# Carbon dioxide hydration by a zinc cyclen catalyst: saturation rate law and type of intermediate

## Problem

Two model zinc cyclen complexes, A and B, catalyse the hydration of dissolved carbon dioxide in buffered water at 298 K. With L for the neutral cyclen ligand, the model mechanism is

$$[\mathrm{ZnL(OH)}]^+ + \mathrm{CO_2} \;\underset{k_{-1}}{\overset{k_1}{\rightleftharpoons}}\; [\mathrm{ZnL(HCO_3)}]^+$$

$$[\mathrm{ZnL(HCO_3)}]^+ + \mathrm{H_2O} \;\overset{k_2}{\longrightarrow}\; [\mathrm{ZnL(OH)}]^+ + \mathrm{HCO_3^-} + \mathrm{H^+}$$

The hydroxide complex is called C, dissolved carbon dioxide S, and the bicarbonate complex CS. The symbol $S$ also stands for the concentration of free carbon dioxide. The constant concentration of water is contained in $k_2$, which is therefore a first-order constant. The buffer takes up the proton. The model leaves out uncatalysed hydration, so that carbon dioxide reacts through the catalysed route alone. All zinc is present as C or CS, with total concentration $C_0$. The rate $v$ is the rate at which the catalysed route releases bicarbonate into the solution.

Each run starts by mixing C with a large excess of S, with no CS present. The rate is read at the time $t_r$ after mixing. In a separate run, the approach of $v$ to its steady value is fitted by a single exponential $e^{-\lambda t}$. The data of the model complexes are:

| Quantity | Complex A | Complex B |
|---|---|---|
| $C_0$ / (mol m⁻³) | 0.002 | 0.002 |
| $t_r$ / s | 0.5 | 0.5 |
| $v_1$ at $S_1$ = 5 mol m⁻³, in mol m⁻³ s⁻¹ | 0.004 | 0.004 |
| $v_2$ at $S_2$ = 20 mol m⁻³, in mol m⁻³ s⁻¹ | 0.010 | 0.010 |
| $\lambda$ at $S_2$, in s⁻¹ | 420 | 22 |

A concentration of 1 mol m⁻³ equals 1 mmol L⁻¹.

For part (g), each rate constant follows the Arrhenius law with a constant prefactor. The activation energies are assumed to be the same for both complexes: $E_1$ = 40 kJ mol⁻¹, $E_{-1}$ = 60 kJ mol⁻¹ and $E_2$ = 70 kJ mol⁻¹.

**(a)** Derive $v(t)$ at constant $S$, and from it the steady rate law. (5 marks)

**(b)** Find the limits of the saturation constant $K$ for an Arrhenius intermediate ($k_2 \ll k_{-1}$) and for a van 't Hoff intermediate ($k_2 \gg k_{-1}$). Show that $k_2/K$ cannot exceed $k_1$. (4 marks)

**(c)** Calculate $K$ and $k_2$ from the two steady rates. What do these rates alone say about $k_1$? (4 marks)

**(d)** Use $\lambda$ to find $k_1$ and $k_{-1}$ for each complex, and classify the intermediates. (4 marks)

**(e)** Check that the rate readings are compatible with constant $S$ and with a completed transient. (3 marks)

**(f)** Predict the steady rate at $S_3$ = 30 mol m⁻³. By what factor would the prediction change if the dissociation constant of CS were used in place of $K$? (4 marks)

**(g)** Find the apparent activation energy of the steady rate for $S \ll K$ and for $S \gg K$. (4 marks)

## Solution

### (a) Rate law

The catalyst balance is $[\mathrm C] + [\mathrm{CS}] = C_0$. The complex CS is formed in the forward first step and lost by two routes, so

$$\frac{d[\mathrm{CS}]}{dt} = k_1 S\,(C_0 - [\mathrm{CS}]) - (k_{-1}+k_2)[\mathrm{CS}].$$

Collecting the terms in $[\mathrm{CS}]$ gives

$$\frac{d[\mathrm{CS}]}{dt} = k_1 S C_0 - \lambda[\mathrm{CS}], \qquad \lambda = k_1 S + k_{-1} + k_2 .$$

Define the saturation constant

$$K = \frac{k_{-1}+k_2}{k_1}.$$

Its unit is s⁻¹ divided by m³ mol⁻¹ s⁻¹, that is, mol m⁻³. The relaxation rate becomes

$$\lambda = k_1(S+K).$$

For constant $S$ the differential equation is linear. With $[\mathrm{CS}]=0$ at $t=0$, its solution is

$$[\mathrm{CS}](t) = \frac{C_0 S}{K+S}\left(1-e^{-\lambda t}\right).$$

Bicarbonate is released in the second step, so $v = k_2[\mathrm{CS}]$ and

$$v(t) = \frac{k_2 C_0 S}{K+S}\left(1-e^{-\lambda t}\right).$$

When $\lambda t \gg 1$ the exponential has decayed, and the steady rate law remains:

$$\boxed{\,v = \frac{k_2 C_0 S}{K+S}\,}$$

For $S \gg K$ the rate approaches $k_2C_0$. At $S=K$ half of the catalyst is present as CS, and the rate is half of this limiting value.

### (b) The two limits and the bound

Split $K$ into two terms:

$$K = K_d + \frac{k_2}{k_1}, \qquad K_d = \frac{k_{-1}}{k_1}.$$

Here $K_d$ is the dissociation constant of CS into C and S, expressed as a concentration.

*Arrhenius intermediate.* Factoring out $K_d$ gives $K = K_d(1+k_2/k_{-1})$. As $k_2/k_{-1}\to 0$, the ratio $K/K_d$ tends to 1. The saturation constant then measures the binding equilibrium.

*Van 't Hoff intermediate.* Factoring out $k_2/k_1$ gives $K = (k_2/k_1)(1+k_{-1}/k_2)$. As $k_{-1}/k_2\to 0$, $K$ tends to $k_2/k_1$. The saturation constant is then a ratio of two forward rate constants and does not measure the binding equilibrium.

*Bound.* From the definition of $K$,

$$\frac{k_2}{K} = k_1\varphi, \qquad \varphi = \frac{k_2}{k_{-1}+k_2}.$$

The fraction $\varphi$ is the probability that a CS complex goes on to product instead of releasing carbon dioxide. Since $k_{-1}\ge 0$, $\varphi \le 1$, and therefore

$$\frac{k_2}{K} \le k_1 .$$

For any $k_{-1}>0$ the inequality is strict. The bound is approached by a van 't Hoff intermediate, for which nearly every binding event leads to product.

### (c) Constants from the steady rates

Apply the steady rate law to both readings and eliminate $k_2C_0$:

$$\frac{v_1(K+S_1)}{S_1} = \frac{v_2(K+S_2)}{S_2}.$$

Solving for $K$ gives

$$K = \frac{v_2-v_1}{v_1/S_1 - v_2/S_2}.$$

The numerator is (0.010 − 0.004) mol m⁻³ s⁻¹ = 0.00600 mol m⁻³ s⁻¹. The two terms of the denominator are

- $v_1/S_1$ = 0.004 mol m⁻³ s⁻¹ / 5 mol m⁻³ = 8.00 × 10⁻⁴ s⁻¹,
- $v_2/S_2$ = 0.010 mol m⁻³ s⁻¹ / 20 mol m⁻³ = 5.00 × 10⁻⁴ s⁻¹.

Hence

**$K$ = 20.0 mol m⁻³.**

The first reading then gives

$$k_2 = \frac{v_1(K+S_1)}{C_0S_1}.$$

With $K+S_1$ = 25.0 mol m⁻³ and $C_0S_1$ = 0.0100 mol² m⁻⁶,

**$k_2$ = 10.0 s⁻¹.**

Both complexes have the same steady readings, so these values hold for A and for B.

The steady rate law contains $k_1$ and $k_{-1}$ through $K$ alone. The steady rates therefore cannot separate the two constants, but the bound of part (b) gives a minimum for $k_1$:

$$k_1 \ge \frac{k_2}{K}.$$

Numerically, $k_2/K$ = 10.0 s⁻¹ / 20.0 mol m⁻³ = **0.500 m³ mol⁻¹ s⁻¹**.

Since $\lambda = k_1(S+K)$, the relaxation rate also has a minimum, $\lambda \ge (k_2/K)(S+K)$. At $S_2$ this minimum is 20.0 s⁻¹. Both measured values of $\lambda$ lie above it, as the mechanism requires.

### (d) Separating binding and release

The relaxation rate supplies the missing equation. From $\lambda = k_1(S_2+K)$ and the definition of $K$,

$$k_1 = \frac{\lambda}{S_2+K}, \qquad k_{-1} = k_1K-k_2 .$$

The common denominator is $S_2+K$ = 40.0 mol m⁻³.

For complex A:

- $k_1$ = 420 s⁻¹ / 40.0 mol m⁻³ = 10.5 m³ mol⁻¹ s⁻¹,
- $k_{-1}$ = (210 − 10.0) s⁻¹ = 200 s⁻¹.

For complex B:

- $k_1$ = 22 s⁻¹ / 40.0 mol m⁻³ = 0.550 m³ mol⁻¹ s⁻¹,
- $k_{-1}$ = (11.0 − 10.0) s⁻¹ = 1.00 s⁻¹.

The two contributions to $K$ and the probability $\varphi$ follow:

| Quantity | Complex A | Complex B |
|---|---|---|
| $k_2/k_{-1}$ | 0.0500 | 10.0 |
| $K_d=k_{-1}/k_1$, in mol m⁻³ | 19.0 | 1.82 |
| $k_2/k_1$, in mol m⁻³ | 0.952 | 18.2 |
| Sum $K$, in mol m⁻³ | 20.0 | 20.0 |
| $\varphi$ | 0.0476 | 0.909 |

**Complex A has an intermediate of the Arrhenius type.** Its $k_2$ is less than a tenth of $k_{-1}$, and its $K$ lies close to the dissociation constant.

**Complex B has an intermediate of the van 't Hoff type.** Its $k_2$ is more than five times $k_{-1}$, and its $K$ lies close to $k_2/k_1$.

The two complexes have the same steady rate law although their binding equilibria differ. Complex B binds carbon dioxide more strongly, because its $K_d$ is smaller.

### (e) Check of the premises

*Constant $S$.* In the model, which leaves out uncatalysed hydration, carbon dioxide that has left the free state is either bound as CS or released as bicarbonate by the catalyst. The bound amount per volume is at most $C_0$. Since $v=k_2[\mathrm{CS}]\le k_2C_0$, the amount released per volume up to $t_r$ is at most $k_2C_0t_r$. The fractional loss of free carbon dioxide through the catalysed route therefore obeys

$$\frac{\Delta S}{S} \le \frac{C_0(1+k_2t_r)}{S}.$$

The bound is larger at the smaller concentration $S_1$. There it is

0.002 mol m⁻³ × (1 + 10.0 s⁻¹ × 0.5 s) / 5 mol m⁻³ = **0.240 per cent**.

*Completed transient.* The remaining transient is the fraction $e^{-\lambda t_r}$ of the steady rate. The slowest relaxation among the rate readings belongs to the smaller $k_1$ and the smaller $S$, that is, to complex B at $S_1$:

$$\lambda = k_1(S_1+K).$$

Its value is 0.550 m³ mol⁻¹ s⁻¹ × 25.0 mol m⁻³ = 13.8 s⁻¹. At $t_r$ the remaining fraction is **0.103 per cent**.

Both fractions are below one per cent, so within the model the readings are compatible with the two premises at this level.

### (f) Prediction at the third concentration

The steady rate law gives

$$v_3 = \frac{k_2C_0S_3}{K+S_3}.$$

The limiting rate is $k_2C_0$ = 0.0200 mol m⁻³ s⁻¹. The fraction of catalyst present as CS is $S_3/(K+S_3)$ = 0.600. Their product is

**$v_3$ = 0.0120 mol m⁻³ s⁻¹**

for both complexes. Per catalyst this is $v_3/C_0$ = 6.00 s⁻¹.

If $K_d$ replaces $K$, the predicted rate is multiplied by

$$f = \frac{K+S_3}{K_d+S_3} = 1+\frac{k_2/k_1}{K_d+S_3}.$$

The factor is **1.02 for complex A** and **1.57 for complex B**. The replacement changes the result less for A, whose intermediate is of the Arrhenius type.

The curve with $K_d$ of complex A runs just above the steady rate law, whereas the one with $K_d$ of complex B rises much more steeply at low $S$. Plotted is the steady rate against $S$, calculated with $K$ and with each $K_d$ in its place, at fixed $C_0$ = 0.002 mol m⁻³ and $k_2$ = 10.0 s⁻¹. The two rate readings, which are the same for both complexes, lie on the curve with $K$.

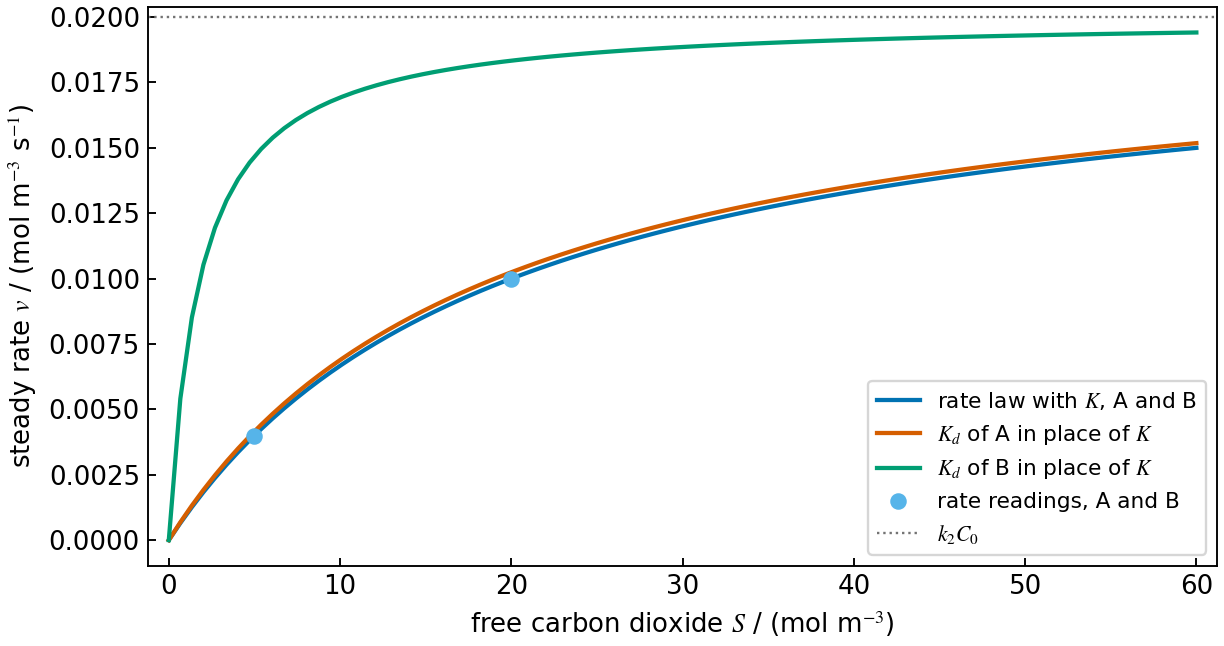

The second form of $f$ shows that the factor grows as $S$ is lowered. For $S\to0$ it tends to $K/K_d = 1+k_2/k_{-1}$, which is 1.05 for A and 11.0 for B.

### (g) Apparent activation energies

For $S\ll K$ the rate law reduces to $v = (k_2/K)C_0S$. At fixed $C_0$ and $S$ its temperature dependence is that of

$$\frac{k_2}{K} = \frac{k_1k_2}{k_{-1}+k_2}.$$

The apparent activation energy is defined by $E_{\mathrm{app}} = RT^2\,d\ln v/dT$. For each constant the Arrhenius law gives $RT^2\,dk_i/dT = E_ik_i$. Differentiating the logarithm of $k_2/K$ yields

$$E_{\mathrm{app}} = E_1+E_2-\frac{k_{-1}E_{-1}+k_2E_2}{k_{-1}+k_2}.$$

The last fraction equals $(1-\varphi)E_{-1}+\varphi E_2$, so

$$\boxed{\,E_{\mathrm{app}} = E_1+(1-\varphi)(E_2-E_{-1})\,}$$

With $E_2-E_{-1}$ = 10.0 kJ mol⁻¹ and the values of $\varphi$ from part (d):

- complex A: $E_{\mathrm{app}}$ = 40 kJ mol⁻¹ + 0.952 × 10.0 kJ mol⁻¹ = **49.5 kJ mol⁻¹**,
- complex B: $E_{\mathrm{app}}$ = 40 kJ mol⁻¹ + 0.0909 × 10.0 kJ mol⁻¹ = **40.9 kJ mol⁻¹**.

In the Arrhenius limit, $\varphi\to0$ and $E_{\mathrm{app}}\to E_1-E_{-1}+E_2$: the binding equilibrium and the second step both contribute. In the van 't Hoff limit, $\varphi\to1$ and $E_{\mathrm{app}}\to E_1$: binding alone sets the temperature dependence.

For $S\gg K$ the rate is $k_2C_0$, and the apparent activation energy is $E_2$ = **70 kJ mol⁻¹** for both complexes. These energies are results of the model, since they rest on the assumed $E_1$, $E_{-1}$ and $E_2$.